\section*{Back-diffusion barrier of a showerhead hole}

\textbf{Statement.} Silane leaves a plenum at $z=0$ through a round hole of radius $a$ and length $L$, with outward mean speed $v>0$. Oxygen of mole fraction $x$ stands at the exit $z=L$. With binary diffusivity $D$, define
\begin{equation}
P=\frac{vL}{D},\qquad \beta=\frac{va}{D}=\frac{Pa}{L},\qquad \frac{x(0)}{x(L)}=e^{-qL/a}.
\end{equation}
The number $q$ depends on $\beta$ alone:
\begin{equation}
q=\begin{cases}\beta-\beta^3/48+O(\beta^5), & \beta\ll1,\\ 2s^{3/4}\beta^{1/2}-b+O(\beta^{-1/2}), & \beta\gg1,\end{cases}
\qquad b=\frac{s^{3/2}}{5}+\frac{9}{20\,s^{3/2}},
\end{equation}
where $s$ is the smallest positive root of $\mathrm{Ai}'(-s)=0$; $s$ = 1.019 and $b$ = 0.643. The leading small-$\beta$ form is the barrier $e^{-vL/D}$.

The plot below shows $q$ against $\beta$, computed numerically from the equation for the radial mode, with the leading forms for small and large $\beta$. The full curve leaves the line $q=\beta$ and bends towards the square-root law, passing below the point at $\beta$ = 4.11 where the two leading forms meet.

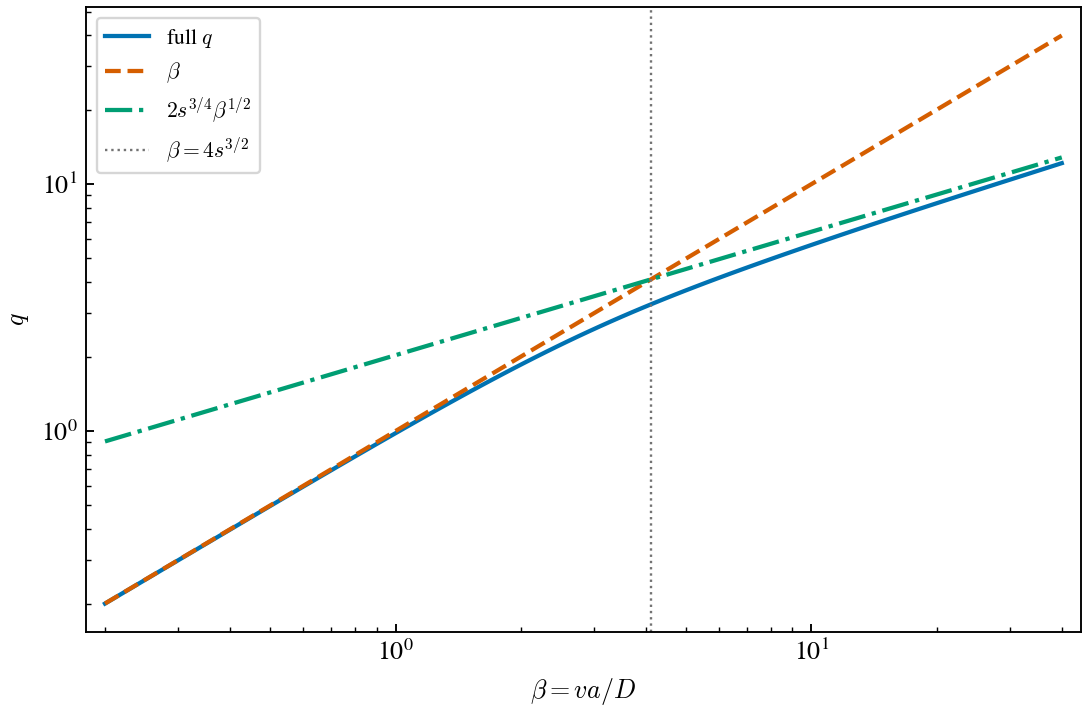

\textbf{Premises.} Steady, isothermal continuum flow at uniform pressure; trace oxygen; inert walls; no gas reaction; no net oxygen flux; velocity $2v(1-\rho^2)$ with $\rho=r/a$. One mode, $x\propto f(\rho)e^{qz/a}$ with the smallest $q>0$, fills the hole.

\textbf{Scaling.} The quantities $v,L,a,D$ contain two dimensions, hence two groups, $\beta$ and $L/a$. For molar flow $\dot n$ per hole, $v=\dot nRT/(\pi a^2p)$. With the hard-sphere law $D=D_r(T/T_r)^{3/2}p_r/p$,
\begin{equation}
P=\frac{\dot nRT_r^{3/2}L}{\pi a^2D_rp_rT^{1/2}}.
\end{equation}
Pressure cancels from $P$ and $\beta$, hence from the attenuation at fixed $\dot n$ and $T$. The leading exponent scales as $\dot nLa^{-2}T^{-1/2}$ for small $\beta$ and as $\dot n^{1/2}La^{-3/2}T^{-1/4}$ for large $\beta$.

\textbf{Crossovers.}
\begin{itemize}
\item $P=1$: below it oxygen penetrates, $x(0)/x(L)=1-P+P^2/2+O(P^3)$ at fixed $L/a$.
\item $P\beta^2=48$, or $P=(48L^2/a^2)^{1/3}$: the cubic term multiplies $e^{-P}$ by $e$.
\item $\beta=4s^{3/2}$: the two leading forms of $q$ meet.
\end{itemize}

\textbf{Proof.} The steady convection--diffusion equation gives
\begin{equation}
f''+\frac{f'}{\rho}+\left[q^2-2\beta q(1-\rho^2)\right]f=0,\qquad f'(1)=0.
\end{equation}

\emph{Small $\beta$.} Integration over the section gives $q=\beta\langle2(1-\rho^2)f\rangle/\langle f\rangle$, where $\langle h\rangle=2\int_0^1h\rho\,d\rho$. At lowest order $f=1$ and $q=\beta$. Next, $f=1+\beta^2g$ with $g''+g'/\rho=1-2\rho^2$, so $g=\rho^2/4-\rho^4/8$ and
\begin{equation}
\frac q\beta-1=\beta^2\langle(1-2\rho^2)g\rangle=-\frac{\beta^2}{48}.
\end{equation}

\emph{Large $\beta$.} Put $y=1-\rho$. Near the wall $f_0''+(q_0^2-4\beta q_0y)f_0=0$, solved by $f_0=\mathrm{Ai}(y/\ell-s)$ with $\ell=(4\beta q_0)^{-1/3}$ and $q_0=\sqrt s/\ell=2s^{3/4}\beta^{1/2}$. The next terms are $-f'+2\beta q_0y^2f$. Projection on $f_0$ gives, for $q=q_0+\delta$,
\begin{equation}
(2q_0-4\beta\overline{y})\,\delta+\frac{f_0(0)^2}{2\int_0^\infty f_0^2\,dy}+2\beta q_0\overline{y^2}=0,
\end{equation}
with bars denoting averages weighted by $f_0^2$. Airy's equation yields
\begin{equation}
\int_0^\infty f_0^2\,dy=s\ell f_0(0)^2,\quad \overline y=\frac{2s\ell}{3},\quad \overline{y^2}=\ell^2\left(\frac{8s^2}{15}+\frac1{5s}\right),
\end{equation}
so $\delta=-b$. $\square$

\textbf{Oxygen in a silane hole.} Take $T$ = 400 K, $p$ = 5000 Pa, $a$ = 0.25 mm, $L$ = 5 mm and $\dot n$ = 200 nmol/s. The model diffusivity is an assumed $D_r$ = 0.15 cm$^2$/s at $T_r$ = 300 K and $p_r$ = 100000 Pa. Then $D$ = 4.62 cm$^2$/s, $v$ = 0.678 m/s, $P$ = 7.33 and $\beta$ = 0.367. The plenum-end mole fraction is 0.0666 \% of the exit value; $e^{-P}$ alone gives 0.0653 \%. In the order listed, the crossovers lie at 27.3 nmol/s, 730 nmol/s and 2240 nmol/s per hole.